# Early captures from a false clock edge in a shift register

A false clock edge makes a flip-flop store whatever bit stands at its data input at that moment. Whether this causes an error depends on whether the input still carries the present bit or already carries the next one. The expected number of errors therefore depends on the part of the cycle that follows the arrival of new data. The derivation below goes wrong by taking the part that precedes it.

## Model and conventions

A clock branch drives $N$ edge-triggered flip-flops connected as a shift register. True capturing edges come with period $T$. Time $t$ is counted from one of them, so the next comes at $t=T$. The premises are these.

1. One false capturing edge occurs in the cycle, at a time $u$ distributed uniformly between $0$ and $T$ and independent of the data. It reaches all $N$ flip-flops at the same instant.
2. A flip-flop stores the bit present at its data input at the instant of a capturing edge. The setup and hold times are set to zero.
3. After a true edge, each data input keeps its old bit until $t=t_a$, then goes to its new bit in a single step and stays there until the cycle ends. Here $0<t_a<T$.
4. All states are correct before the false edge.

Let $s_i$ be the bit that flip-flop $i$ stores at $t=0$, and $s_i'$ the bit that it should store at $t=T$. In a shift register $s_i'=s_{i-1}$, where $s_0$ is the next bit from the serial input, which follows the same timing. Let $a$ be the probability that $s_i'\neq s_i$, taken to be the same for every stage.

An *early capture* is a flip-flop whose stored bit just after the false edge differs from $s_i$. The number of early captures is $K$, and the quantity sought is its mean $\langle K\rangle$, given that one false edge has occurred. Errors produced by later edges are not counted.

The model register has $N=$ 64 stages and a period of 1 ns. New data arrive almost immediately, at an assumed $t_a$ of 50 ps, so that $t_a/T=$ 0.050. The bits of the stream are independent, and each is a 1 with an assumed probability $p=$ 0.5. Two successive bits differ if they are 1 and 0 or 0 and 1, hence

$$a=p(1-p)+(1-p)p=2p(1-p),$$

which gives $a=$ 0.50.

## A wrong attempt

**The following derivation is wrong, and so is its answer.**

> **W1.** A flip-flop can suffer an error if its next bit differs from its present one. This has probability $a$.
>
> **W2.** The false edge does harm if it comes before the new data have arrived, because the flip-flop then captures while its data are still on the way. The harmful interval runs from $0$ to $t_a$, and a uniformly distributed edge falls into it with probability $t_a/T$.
>
> **W3.** The time of the edge is independent of the data, so each flip-flop is in error with probability $a\,t_a/T$.
>
> **W4.** Summing over the $N$ flip-flops gives
>
> $$\langle K\rangle_{\text{wrong}}=N a\,\frac{t_a}{T}.$$
>
> For the model register this is 1.60 early captures. Fast data seem to protect the register.

## The symptom

Consider a false edge in the second half of the cycle. Since $t_a<T/2$ in this register, every data input already carries its next bit. The false edge makes each flip-flop store that bit, and the whole register moves one place ahead of schedule. A flip-flop is then in error if its next bit differs from its present one, so the mean number of errors for such an edge is $Na$.

Half of all false edges fall in the second half of the cycle. Their contribution to the mean is

$$\frac1T\int_{T/2}^{T}Na\,du=\frac{Na}{2},$$

or 16 early captures. The first half of the cycle cannot reduce this, since a count of errors is not negative. Thus $\langle K\rangle\ge Na/2$ whenever $t_a<T/2$. The wrong answer, 1.60, lies below this bound.

The limit $t_a\to0$ shows the same contradiction. The next bits then stand at the inputs for the whole cycle, and a false edge at any time shifts the register. The mean must tend to $Na$, whereas the wrong expression tends to zero.

## The faulty line

The fault is in **W2**. The line treats an edge that comes before the new data as one that misses them. The new data are not due to be stored until $t=T$, and the true edge at that time still stores them.

What a false edge before $t_a$ does store follows from the bit at the input:

$$D_i(t)=\begin{cases}s_i, & 0<t<t_a,\\[2pt] s_i', & t_a<t<T.\end{cases}$$

The first row holds because the true edge at $t=0$ stored the bit then present at the input, and premise 3 keeps that bit there until $t_a$. A false edge in this interval writes $s_i$ over $s_i$ and changes nothing. A false edge after $t_a$ writes $s_i'$ over $s_i$, one cycle's step too soon.

The harmless and harmful intervals have therefore been exchanged. Lines W1, W3 and W4 can stay once the probability from W2 is replaced.

## The mended derivation

**Step 1: one flip-flop, given bits and a given edge time.** Let $e_i$ equal 1 if flip-flop $i$ is in error just after the false edge, and 0 if it is not. From the two rows for $D_i$,

$$e_i=\begin{cases}0, & u<t_a,\\ 1, & u>t_a\ \text{and}\ s_i'\neq s_i,\\ 0, & u>t_a\ \text{and}\ s_i'=s_i.\end{cases}$$

The case $u=t_a$ has probability zero and does not affect the mean.

**Step 2: average over the edge time.** The density of $u$ is $1/T$, so the edge falls after the arrival of the data with probability

$$P(u>t_a)=\frac1T\int_{t_a}^{T}du=1-\frac{t_a}{T}.$$

**Step 3: average over the data.** The edge time and the data are independent, so the two probabilities multiply:

$$\langle e_i\rangle=a\left(1-\frac{t_a}{T}\right).$$

**Step 4: sum over the branch.** Since $K=\sum_i e_i$ and the mean of a sum is the sum of the means,

$$\boxed{\langle K\rangle=N a\left(1-\frac{t_a}{T}\right)}$$

This last step does not require the errors of different flip-flops to be independent. They share one edge time, and in a shift register neighbouring stages also share bits, but neither fact changes the mean.

For the model register the expected number is 30.4 early captures. It lies above the bound $Na/2$ found from the second half of the cycle, and it tends to $Na$ as $t_a\to0$.

Step 4, the sum over the branch, is plotted against $t_a/T$ together with the wrong result of W4, for fixed $N=$ 64 and $a=$ 0.50. The right mean falls as the data arrive later, while the wrong one rises, and the two lines cross at $t_a=T/2$. The model register, marked at $t_a/T=$ 0.050, lies near the left edge, where the two answers are far apart.

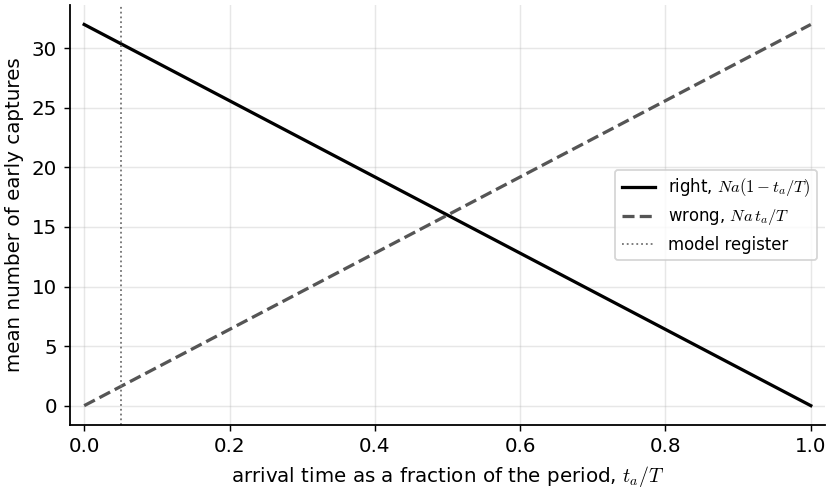

## A register followed bit by bit

An eight-stage register with definite contents shows the two intervals at work. Let the next serial bit be 0, and let the stages hold the bits in the second row of the table.

| Stage | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| Stored bit $s_i$ | 1 | 1 | 0 | 1 | 0 | 0 | 0 | 1 |
| Input before $t_a$ | 1 | 1 | 0 | 1 | 0 | 0 | 0 | 1 |
| Input after $t_a$ | 0 | 1 | 1 | 0 | 1 | 0 | 0 | 0 |
| Error if $u<t_a$ | no | no | no | no | no | no | no | no |
| Error if $u>t_a$ | yes | no | yes | yes | yes | no | no | yes |

An edge before $t_a$ gives no errors, and an edge after $t_a$ gives 5. With the same $t_a/T$ as before, the average over the edge time is $5(1-t_a/T)=$ 4.75. The exchanged intervals would give $5\,t_a/T=$ 0.250.

Here the contents are fixed, so the number of differing bits takes the place of $Na$. Averaging that number over the random stream restores $Na$.

## Size of the error

The signed error of the wrong answer is

$$\langle K\rangle_{\text{wrong}}-\langle K\rangle=-Na\left(1-\frac{2t_a}{T}\right),$$

and the ratio of the right answer to the wrong one is

$$\frac{\langle K\rangle}{\langle K\rangle_{\text{wrong}}}=\frac{T-t_a}{t_a}.$$

In the model register the wrong answer is too small by 28.8 early captures, a factor of 19. These values rest on the assumed arrival time and bit probability and belong to the model.

The two expressions add up to $Na$, because the two intervals together fill the cycle. They agree at $t_a=T/2$, so comparing the mean alone at that arrival time cannot reveal the slip. For the same $N$, $a$ and $T$, the dependence on arrival time is as follows.

| $t_a/T$ | Right: $Na(1-t_a/T)$ | Wrong: $Na\,t_a/T$ |
|---|---|---|
| 0.0500 | 30.4 | 1.60 |
| 1/4 | 24 | 8 |
| 1/2 | 16 | 16 |
| 3/4 | 8 | 24 |

The slip also reverses a design conclusion. Suppose that a delay $\delta$ is inserted before every data input, with $t_a+\delta<T$. The right expression changes by

$$\Delta\langle K\rangle=-Na\,\frac{\delta}{T}.$$

A delay of 100 ps lowers the expected number by 3.20. The wrong expression predicts a rise of the same size. Later data shorten the interval in which a false edge can store the next bit, so the delay reduces the expected number of early captures.

## Unequal arrival times

If the new bit reaches flip-flop $i$ at time $t_i$, with $0<t_i<T$, Steps 1 to 3 apply to each flip-flop with its own arrival time. Step 4 then gives

$$\langle K\rangle=\sum_{i=1}^{N}a\left(1-\frac{t_i}{T}\right)=Na\left(1-\frac{\bar t}{T}\right),\qquad \bar t=\frac1N\sum_{i=1}^{N}t_i.$$

The mean arrival time takes the place of $t_a$. The spread of the arrival times does not enter the expected number.

## Spread about the mean

The shared edge time does affect the variance of $K$. Write $f=1-t_a/T$. With probability $1-f$ the edge comes early and $K=0$. With probability $f$ it comes late and $K$ is the number of stages whose bits differ.

For independent bits with $p=1/2$, all sequences of the $N+1$ bits $s_0,\dots,s_N$ are equally likely. The first bit and the $N$ answers to "does the next bit differ?" determine the sequence, and each choice of them belongs to one sequence. All choices are therefore equally likely, so the $N$ answers are independent, each "yes" with probability $a=1/2$. A late edge thus gives a binomial count with mean $Na$ and variance $Na(1-a)$. Its mean square is the variance plus the squared mean, so

$$\langle K^2\rangle=f\left[Na(1-a)+N^2a^2\right].$$

Subtracting $\langle K\rangle^2=f^2N^2a^2$ gives

$$\operatorname{Var}K=fNa(1-a)+f(1-f)N^2a^2.$$

The standard deviation in the model register is 7.99. If each flip-flop instead had its own independent false edge, each error would be an independent event of probability $fa$. The variance would be $Nfa(1-fa)$ and the standard deviation 3.99, with the same mean. The common edge widens the distribution because it makes the whole branch either safe or exposed at once.